# Choosing saved orbitals for a bent silyl radical

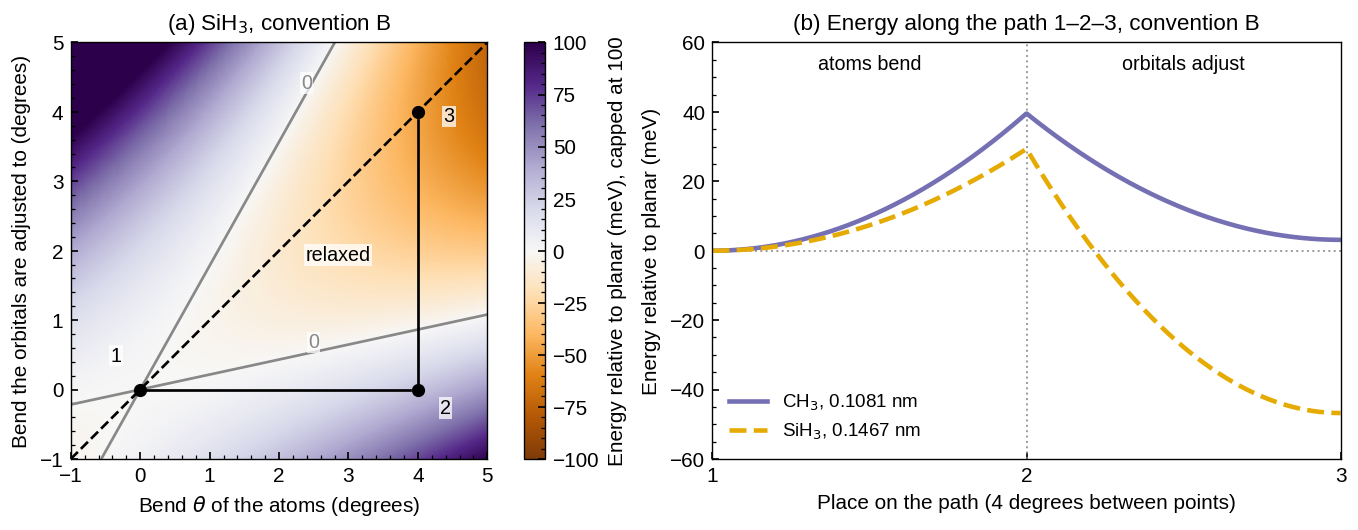

**Need.** You want a quick energy for SiH₃ bent by 4°, without re-optimizing its orbitals. Sets optimized at 0°, 1°, 2° and 3° are saved. Choose the smallest-angle set that puts the bent form below the planar one and lies within 10 meV of the relaxed energy.

## Follow the unpaired electron

At point 1 it occupies a p-like orbital with equal lobes above and below the molecular plane. From 1 to 2 the atoms bend and carry this orbital along unadjusted. From 2 to 3 it mixes with orbitals of other symmetry and its lobes become unequal. The other electrons adjust too, and the energy counts them all.

**First test.** In (a), climb from 2 towards 3 and stop at the grey zero line. The next whole degree above it marks the first set with the correct energy order.

**Second test.** In (b), the dashed curve falls by about 76 meV between 2 and 3, along a parabola that is flat at 3. Orbitals lagging the atoms by $\ell$ degrees therefore cost

$$\Delta E\approx 76\,(\ell/4)^2\ \text{meV}.$$

The 2° set costs 19 meV and fails; the 3° set costs about 5 meV.

## Choice and margin

**Take the 3° set.** It leaves about 5 meV of the allowance. The limit is reached at a lag of $4\sqrt{10/76}\approx1.5°$, so about 0.5° is spare.

For the 10 meV test alone, CH₃ could use its 2° set. Its curve peaks higher at 2 but falls only about 36 meV, so a 2° lag costs 9 meV.

The choice holds for convention B, which re-orthonormalizes only the occupied orbitals among themselves. Symmetrically orthonormalizing all orbitals, empty ones included, would raise the cost of a 1° lag in SiH₃ to about 47 meV. These are unrestricted Hartree–Fock results at fixed bond length, in a small-bend quadratic model; the full calculation at 4° lies about 3 meV above point 3, so confirm the margin there.